\section*{The $4\pi$-periodic Josephson effect: gap and transparency from Shapiro steps}

A short junction between two spinless superconductors binds one fermionic level, whose energy changes sign when the phase difference advances by $2\pi$. While the occupation of this level is conserved, the supercurrent has the period $4\pi$ and the odd Shapiro steps are absent. The widths of the even steps and one spectroscopic reading then determine the gap and the transparency of the junction.

\subsection*{Premises}

An InSb wire with Nb contacts is represented by the following model. The parameters inferred below are those of the model.

\begin{enumerate}
\item The wire is one spinless channel with Fermi velocity $v_F$ and an induced $p$-wave gap $\Delta$, the same on both sides of the junction. The gap is small compared with the Fermi energy, and the spectrum is linearised at the two Fermi points. The phase of the pair potential is $0$ for $x<0$ and $\varphi$ for $x>0$.
\item The weak link is a point scatterer at $x=0$ with an energy-independent transparency $0<D<1$. Both banks are semi-infinite.
\item No quasiparticle enters or leaves the junction, the continuum holds no quasiparticles, and the state follows $\varphi$ adiabatically.
\item The voltage is imposed: $V(t)=V_0+V_1\cos\omega t$ with $\omega=2\pi f_d$, and $\hbar\dot\varphi=2eV$ with $e>0$. The current $I$ is counted so that $IV$ is the power delivered to the junction.
\end{enumerate}

\subsection*{Statement}

\textbf{Bound level.} The Bogoliubov--de Gennes equation has two solutions inside the gap, with energies
\begin{equation}
E=\pm\varepsilon(\varphi),\qquad \varepsilon(\varphi)=\varepsilon_0\cos\frac{\varphi}{2},\qquad \varepsilon_0=\sqrt{D}\,\Delta .
\label{eq:level}
\end{equation}
They describe one fermionic mode with occupation $N=0$ or $1$ and parity $P=(-1)^N$. The two states of this mode cross at $\varphi=\pi$, and no perturbation that conserves fermion parity couples them.

\textbf{Current.} At fixed parity the supercurrent is
\begin{equation}
I=P\,I_{4\pi}\sin\frac{\varphi}{2},\qquad I_{4\pi}=\frac{e\varepsilon_0}{2\hbar}=\frac{e\sqrt{D}\,\Delta}{2\hbar}.
\label{eq:current}
\end{equation}
At a constant voltage $V_0>0$ it oscillates, and hence radiates, at the frequency
\begin{equation}
f_J=\frac{eV_0}{h}.
\label{eq:freq}
\end{equation}

\textbf{Shapiro steps.} Step $n$ is the interval of time-averaged current available at the voltage $V_0=nhf_d/2e$, and $W_n$ is its full width. For $m=0,1,2,\dots$,
\begin{equation}
W_{2m}=2I_{4\pi}\,|J_m(z)|,\qquad W_{2m+1}=0,\qquad z=\frac{eV_1}{hf_d},
\label{eq:steps}
\end{equation}
where $J_m$ is the Bessel function of the first kind.

\textbf{Inversion.} Let $E_t=\Delta-\varepsilon_0$ be the distance from the level to the continuum edge at $\varphi=0$. If $z$ is positive and lies below the first zero of $J_0$, which is $2.405$, then
\begin{equation}
z=\frac{2W_2}{W_0+W_4},\qquad I_{4\pi}=\frac{W_2}{2J_1(z)},
\label{eq:inv1}
\end{equation}
\begin{equation}
\varepsilon_0=\frac{2\hbar I_{4\pi}}{e},\qquad \Delta=\varepsilon_0+E_t,\qquad D=\left(\frac{\varepsilon_0}{\varepsilon_0+E_t}\right)^{2}.
\label{eq:inv2}
\end{equation}
The drive amplitude at the junction is thus a result of the inversion and needs no calibration.

\subsection*{The data}

The following readings are made for this exercise and rounded as measured values would be. All uncertainties are standard uncertainties and are mutually independent.

The junction is driven at $f_d=3$ GHz, a value taken as free of error. The amplitude has been raised from zero to its working value without the step $n=0$ closing, so that $z$ lies below the first zero of $J_0$. The steps are:

\begin{center}
\begin{tabular}{ccc}
\hline
$n$ & $nhf_d/2e$ ($\mu$V) & $W_n$ (nA)\\
\hline
0 & 0 & 30.9\\
1 & 6.2 & not seen, below 1.0\\
2 & 12.4 & 33.2\\
3 & 18.6 & not seen, below 1.0\\
4 & 24.8 & 13.6\\
\hline
\end{tabular}
\end{center}

Each of the three measured widths has a random error $\sigma_W=0.4$ nA. The current scale has, in addition, a relative uncertainty $\eta$ of 2\,\%, common to all widths. Two further readings are taken with the drive off. At $V_0=(20.0\pm 0.2)$ $\mu$V the fundamental emission line lies at $f_J=(4.85\pm 0.02)$ GHz. At $\varphi=0$ spectroscopy gives $E_t=(0.305\pm 0.010)$ meV.

The problem is to find the period of the current--phase relation, the drive amplitude, the gap and the transparency, with their uncertainties, and to bound a possible $2\pi$-periodic part of the current.

\subsection*{The inferred parameters}

Write the period of the current as $2\pi p$. The emission line gives
\begin{equation}
p=\frac{2eV_0}{hf_J}=1.99\pm 0.02,
\label{eq:period}
\end{equation}
which agrees with $p=2$ within one standard uncertainty and lies 46 standard uncertainties from $p=1$. Equations \eqref{eq:inv1} and \eqref{eq:inv2} give:

\begin{center}
\begin{tabular}{lcc}
\hline
quantity & value & uncertainty\\
\hline
$z$ & 1.492 & 0.026\\
$V_1$ ($\mu$V) & 18.5 & 0.3\\
$I_{4\pi}$ (nA) & 29.8 & 0.7\\
$\varepsilon_0$ (meV) & 0.245 & 0.005\\
$\Delta$ (meV) & 0.550 & 0.011\\
$D$ & 0.198 & 0.009\\
\hline
\end{tabular}
\end{center}

The errors of $\Delta$ and $D$ have the correlation coefficient $-0.47$. The missing first step limits an added current $I_{2\pi}\sin\varphi$ to $|I_{2\pi}|<1.4$ nA, or 4.9\,\% of $I_{4\pi}$. The remaining sections prove these statements.

\subsection*{Proof of the bound level}

Write the electron and hole amplitudes as $\sum_s(u_s,v_s)\,e^{isk_Fx}$, where $s=\pm1$ labels the Fermi points $\pm k_F$. A $p$-wave pair potential is odd in momentum and so has opposite signs at these points. With $\chi$ the local phase, the envelopes obey
\begin{equation}
\begin{pmatrix}-is\hbar v_F\partial_x & s\Delta e^{i\chi}\\ s\Delta e^{-i\chi} & is\hbar v_F\partial_x\end{pmatrix}
\begin{pmatrix}u_s\\ v_s\end{pmatrix}
=E\begin{pmatrix}u_s\\ v_s\end{pmatrix}.
\label{eq:bdg}
\end{equation}
Inside the gap put $E=\Delta\cos\gamma$ with $0<\gamma<\pi$. The normalisable solutions vary as $e^{-q|x|}$ with $\hbar v_Fq=\Delta\sin\gamma$. Substitution in \eqref{eq:bdg} gives $v_s=s\,e^{is\gamma}u_s$ on the left and $v_s=s\,e^{-i\varphi-is\gamma}u_s$ on the right. For the columns $u=(u_+,u_-)^T$ and $v=(v_+,v_-)^T$ on the two sides of the barrier this reads $v_L=A_Lu_L$ and $v_R=A_Ru_R$, with
\begin{equation}
A_L=\begin{pmatrix}e^{i\gamma}&0\\0&-e^{-i\gamma}\end{pmatrix},\qquad
A_R=e^{-i\varphi}\begin{pmatrix}e^{-i\gamma}&0\\0&-e^{i\gamma}\end{pmatrix}.
\label{eq:andreev}
\end{equation}

Represent the scatterer by the potential $\hbar v_FZ\,\delta(x)$ with real $Z$. The wave function is continuous at $x=0$, and its derivative jumps by $2k_FZ$ times its value. These conditions are the same for electrons and holes, so $u_R=Mu_L$ and $v_R=Mv_L$, where
\begin{equation}
M=\begin{pmatrix}1-iZ&-iZ\\ iZ&1+iZ\end{pmatrix},\qquad D=\frac{1}{|M_{22}|^2}=\frac{1}{1+Z^2}.
\label{eq:transfer}
\end{equation}
The two expressions for $v_R$ agree if $(A_RM-MA_L)u_L=0$. The product of the diagonal elements of this matrix is $2(1+Z^2)e^{-i\varphi}(\cos2\gamma-\cos\varphi)$, and the product of the off-diagonal elements is $-2Z^2e^{-i\varphi}(1+\cos\varphi)$. Their difference is
\begin{equation}
\det(A_RM-MA_L)=4e^{-i\varphi}\left[(1+Z^2)\cos^2\gamma-\cos^2\frac{\varphi}{2}\right].
\label{eq:det}
\end{equation}
It vanishes at $E^2=D\Delta^2\cos^2(\varphi/2)$, which is \eqref{eq:level}. At $\varphi=\pi$ and $E=0$, both $A_L$ and $A_R$ equal $i$ times the unit matrix. The matching condition then holds for every $u_L$, so there are two independent solutions of zero energy whatever the strength of the barrier. The smallest distance of the level from the continuum is $\Delta(1-\sqrt D)=E_t$, which is positive because $D<1$.

\subsection*{Proof of parity protection and of the current}

If $(u_s,v_s)$ solves \eqref{eq:bdg} with energy $E$, then $(v_{-s}^*,u_{-s}^*)$ solves it with energy $-E$. The two bound solutions therefore belong to the operators $b$ and $b^\dagger$ of a single mode. Let $b$ belong to the branch $+\varepsilon(\varphi)$, continued smoothly through its zero. The many-body Hamiltonian is one half of the Bogoliubov--de Gennes quadratic form, because that form counts each degree of freedom twice. Its bound part and the corresponding energies are
\begin{equation}
H_b=\frac{\varepsilon}{2}\left(b^\dagger b-bb^\dagger\right)=\varepsilon\left(N-\frac12\right),\qquad
U_P(\varphi)=-\frac{P\varepsilon_0}{2}\cos\frac{\varphi}{2}.
\label{eq:energy}
\end{equation}

Let $|0\rangle$ and $|1\rangle$ be the states with the level empty and filled, and let $\hat P$ be the parity operator, with eigenvalues $+1$ and $-1$ on them. A perturbation $H'$ made of terms with an even number of fermion operators commutes with $\hat P$. Hence
\begin{equation}
\langle1|H'|0\rangle=\langle1|H'\hat P|0\rangle=\langle1|\hat PH'|0\rangle=-\langle1|H'|0\rangle=0 .
\label{eq:parity}
\end{equation}
Such a perturbation can shift the two energies, but it cannot turn their crossing into an avoided one. By premise 3 the junction stays on one branch $U_P$. If it starts in the ground state at $\varphi=0$, it arrives in the excited state at $\varphi=2\pi$ and returns to the ground state at $\varphi=4\pi$.

The continuum adds no current. For $|E|>\Delta$ the decaying solutions continue into outgoing waves. By Krein's formula, the part of the continuum density of states that depends on $\varphi$ is then proportional to the energy derivative of the phase of the determinant \eqref{eq:det}. The bracket in that determinant equals $E^2/(D\Delta^2)-\cos^2(\varphi/2)$, which is real and positive for $|E|>\Delta$, and the prefactor does not contain $E$. The derivative vanishes, so the energy of the continuum is independent of $\varphi$.

The power balance $IV=\mathrm dU_P/\mathrm dt$ and premise 4 now give
\begin{equation}
I=\frac{2e}{\hbar}\frac{\mathrm dU_P}{\mathrm d\varphi}=P\,\frac{e\varepsilon_0}{2\hbar}\sin\frac{\varphi}{2},
\label{eq:derive}
\end{equation}
which is \eqref{eq:current}. At constant voltage the phase advances by $2\pi p$ in the time $ph/2eV_0$. A current of period $2\pi p$ therefore has the fundamental frequency $2eV_0/ph$. This proves the formula in \eqref{eq:period} and, for $p=2$, equation \eqref{eq:freq}.

\subsection*{Proof of the step widths and of the inversion}

Integration of the voltage gives
\begin{equation}
\frac{\varphi(t)}{2}=\theta+\frac{eV_0}{\hbar}\,t+z\sin\omega t ,
\label{eq:phase}
\end{equation}
with a constant $\theta$ that fixes the phase of the junction relative to the drive. The Jacobi--Anger expansion turns the current into
\begin{equation}
I(t)=P\,I_{4\pi}\sum_{k=-\infty}^{\infty}J_k(z)\,\sin\!\left[\theta+\left(\frac{eV_0}{\hbar}+k\omega\right)t\right].
\label{eq:series}
\end{equation}
At $V_0=nhf_d/2e$ the frequency of term $k$ is $(n/2+k)\omega$. For odd $n$ none of these frequencies is zero, and the time average vanishes. For $n=2m$ the term $k=-m$ is constant, and $J_{-m}=(-1)^mJ_m$ gives
\begin{equation}
\langle I\rangle=(-1)^mP\,I_{4\pi}J_m(z)\sin\theta .
\label{eq:average}
\end{equation}
As $\theta$ varies, this average covers an interval of width $2I_{4\pi}|J_m(z)|$ for either parity. That proves \eqref{eq:steps}.

Below the first zero of $J_0$ the functions $J_0$, $J_1$ and $J_2$ are all positive, since the first zero of $J_m$ increases with $m$. The absolute values in \eqref{eq:steps} can then be dropped. Multiplying the recurrence
\begin{equation}
J_0(z)+J_2(z)=\frac{2}{z}J_1(z)
\label{eq:recurrence}
\end{equation}
by $2I_{4\pi}$ gives $W_0+W_4=2W_2/z$. This fixes $z$ uniquely, and $W_2$ then fixes $I_{4\pi}$, as stated in \eqref{eq:inv1}.

The widths contain $\Delta$ and $D$ through the product $\sqrt D\,\Delta$ alone. Without a further reading they set the bound $\Delta>\varepsilon_0$ and leave the two parameters unseparated. The distance $E_t$ supplies the second relation, and solving $\varepsilon_0=\sqrt D\,\Delta$ together with $E_t=\Delta-\varepsilon_0$ gives \eqref{eq:inv2}.

\subsection*{How the errors carry through}

Errors are propagated to first order, and independent contributions are added in quadrature. For the period, \eqref{eq:period} gives $(\sigma_p/p)^2=(\sigma_{V_0}/V_0)^2+(\sigma_{f_J}/f_J)^2$.

\textbf{Drive amplitude.} With $S=W_0+W_4$, the logarithmic differential of the first formula in \eqref{eq:inv1} is
\begin{equation}
\frac{\mathrm dz}{z}=\frac{\mathrm dW_2}{W_2}-\frac{\mathrm dS}{S},\qquad
\left(\frac{\sigma_z}{z}\right)^2=\sigma_W^2\left(\frac{1}{W_2^2}+\frac{2}{S^2}\right).
\label{eq:errz}
\end{equation}
The factor 2 arises because $S$ contains two independent readings. An error of the current scale changes $W_2$ and $S$ by the same fraction and cancels. The amplitude $V_1=zhf_d/e$ has the same relative uncertainty as $z$, namely 1.8\,\%.

\textbf{Current amplitude.} The width $W_2$ enters $I_{4\pi}$ both directly and through $z$, and the two contributions must be combined before squaring. Define $g=J_0(z)/J_1(z)$. The identity $J_1'=J_0-J_1/z$ gives the logarithmic slope of $J_1$,
\begin{equation}
\kappa=\frac{zJ_1'(z)}{J_1(z)}=zg-1=0.383.
\label{eq:kappa}
\end{equation}
The second formula in \eqref{eq:inv1} then yields
\begin{equation}
\frac{\mathrm dI_{4\pi}}{I_{4\pi}}=\frac{\mathrm dW_2}{W_2}-\kappa\frac{\mathrm dz}{z}
=(1-\kappa)\frac{\mathrm dW_2}{W_2}+\kappa\frac{\mathrm dS}{S}.
\label{eq:dI}
\end{equation}
The two coefficients add up to one, so the error of the current scale passes into $I_{4\pi}$ undiminished. Since $\varepsilon_0$ is proportional to $I_{4\pi}$, both have the relative uncertainty $r$ given by
\begin{equation}
r^2=\sigma_W^2\left[\frac{(1-\kappa)^2}{W_2^2}+\frac{2\kappa^2}{S^2}\right]+\eta^2 .
\label{eq:errI}
\end{equation}
The random errors of the widths contribute 0.89\,\%, and the total is $r=2.2$\,\%.

\textbf{Gap and transparency.} Differentiating \eqref{eq:inv2} and using $E_t/\Delta=1-\sqrt D$ gives
\begin{equation}
\mathrm d\Delta=\mathrm d\varepsilon_0+\mathrm dE_t,\qquad
\frac{\mathrm dD}{D}=2\left(1-\sqrt D\right)\left(\frac{\mathrm d\varepsilon_0}{\varepsilon_0}-\frac{\mathrm dE_t}{E_t}\right).
\label{eq:dD}
\end{equation}
Let $\sigma_t$ be the uncertainty of $E_t$, and put $K=2D(1-\sqrt D)=0.220$. The errors of $\varepsilon_0$ and $E_t$ are independent, so
\begin{equation}
\sigma_\Delta^2=r^2\varepsilon_0^2+\sigma_t^2,\qquad
\sigma_D^2=K^2\left(r^2+\frac{\sigma_t^2}{E_t^2}\right),
\label{eq:errD}
\end{equation}
\begin{equation}
\operatorname{cov}(\Delta,D)=K\left(r^2\varepsilon_0-\frac{\sigma_t^2}{E_t}\right).
\label{eq:cov}
\end{equation}
The separate contributions are:

\begin{center}
\begin{tabular}{lcc}
\hline
source & to $\sigma_\Delta$ (meV) & to $\sigma_D$\\
\hline
random errors of the widths & 0.0022 & 0.0020\\
current scale & 0.0049 & 0.0044\\
reading of $E_t$ & 0.0100 & 0.0072\\
\hline
sum in quadrature & 0.0113 & 0.0087\\
\hline
\end{tabular}
\end{center}

The reading of $E_t$ is the largest contribution to both uncertainties. An overestimate of $E_t$ raises $\Delta$ and lowers $D$, whereas an overestimate of the current raises both. The former effect prevails in \eqref{eq:cov}, which makes the correlation coefficient $\operatorname{cov}(\Delta,D)/\sigma_\Delta\sigma_D$ negative. The covariance must be kept when $\sqrt D\,\Delta$ is formed again from the two results; with it, the relative uncertainty of this product comes back as $r$.

\subsection*{Consistency of the even steps}

Three widths have fixed two parameters, so one relation remains to test the model. According to \eqref{eq:steps} the residual
\begin{equation}
\rho=W_0-W_2\,g(z),
\label{eq:residual}
\end{equation}
with $z$ taken from \eqref{eq:inv1}, vanishes for error-free data. From $J_0'=-J_1$ and the identity for $J_1'$ it follows that $g'=-1-g^2+g/z$. Equation \eqref{eq:errz} and $W_2/S=z/2$ then give
\begin{equation}
\mathrm d\rho=\left(1+\frac{z^2g'}{2}\right)\mathrm dW_0-(g+zg')\,\mathrm dW_2+\frac{z^2g'}{2}\,\mathrm dW_4 .
\label{eq:drho}
\end{equation}
The uncertainty of $\rho$ is $\sigma_W$ times the root of the sum of the three squared coefficients. The error of the current scale multiplies a quantity whose true value is zero and drops out in first order. The data give $\rho=(0.12\pm 0.68)$ nA, which is compatible with zero.

The drive amplitude $z$ is varied in the figure, which shows the even widths $W_{2m}=2I_{4\pi}|J_m(z)|$ at fixed $I_{4\pi}=29.8$ nA. The three measured widths, placed at the inferred $z=1.492$, lie on their curves within $\sigma_W$; since $W_2$ and the sum $W_0+W_4$ agree by construction, the test lies in how this sum divides between the two steps. The inversion holds to the left of $z=2.405$, where the step $n=0$ first closes.

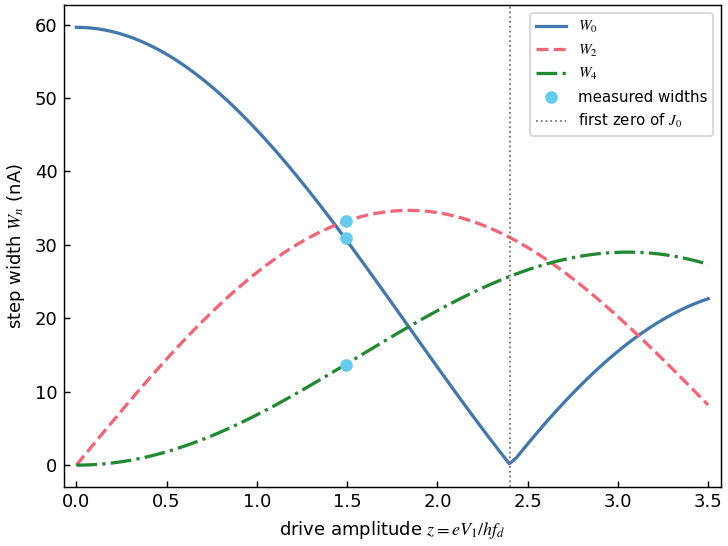

\subsection*{What the missing odd steps exclude}

Add to \eqref{eq:current} a parity-independent term $I_{2\pi}\sin\varphi$. Its phase is twice that in \eqref{eq:phase}, so the expansion used in \eqref{eq:series} gives it the average $(-1)^nI_{2\pi}J_n(2z)\sin2\theta$ on step $n$. The odd steps acquire the widths
\begin{equation}
W_n=2\,|I_{2\pi}J_n(2z)|,\qquad n\ \text{odd}.
\label{eq:odd}
\end{equation}
A missing odd step therefore bounds $I_{2\pi}$, provided that $2z$ is not a zero of $J_n$. At the inferred amplitude $J_1(2z)=0.345$ and $J_3(2z)=0.306$. The detection limit of 1.0 nA gives $|I_{2\pi}|<1.4$ nA from the first step and $|I_{2\pi}|<1.6$ nA from the third. The former is the stronger bound.

A term of this size also changes the even widths on which the inversion rests. On step $2m$ the average current becomes $A\sin\theta+B\sin2\theta$, with $A=(-1)^mPI_{4\pi}J_m(z)$ and $B=I_{2\pi}J_{2m}(2z)$. This function is odd in $\theta$, so the width is twice its maximum. It reaches $|A|$ at one of the points $\theta=\pm\pi/2$. By the Cauchy--Schwarz inequality it obeys
\begin{equation}
|A\sin\theta+B\sin2\theta|\le|A||\sin\theta|+2|B||\cos\theta|\le\sqrt{A^2+4B^2}\le|A|+\frac{2B^2}{|A|}.
\label{eq:cs}
\end{equation}
The change of an even width is thus at most of second order in $I_{2\pi}$:
\begin{equation}
0\le W_{2m}-2|A|\le\frac{4B^2}{|A|}.
\label{eq:shift}
\end{equation}
With the inferred $z$ and $I_{4\pi}$, and with $|I_{2\pi}|$ at its bound, the right-hand side is 0.035 nA for $n=0$, 0.12 nA for $n=2$ and 0.021 nA for $n=4$. A sinusoidal $2\pi$-periodic current compatible with the missing odd steps therefore shifts each width used to infer $\Delta$ and $D$ by less than half of its random error $\sigma_W$.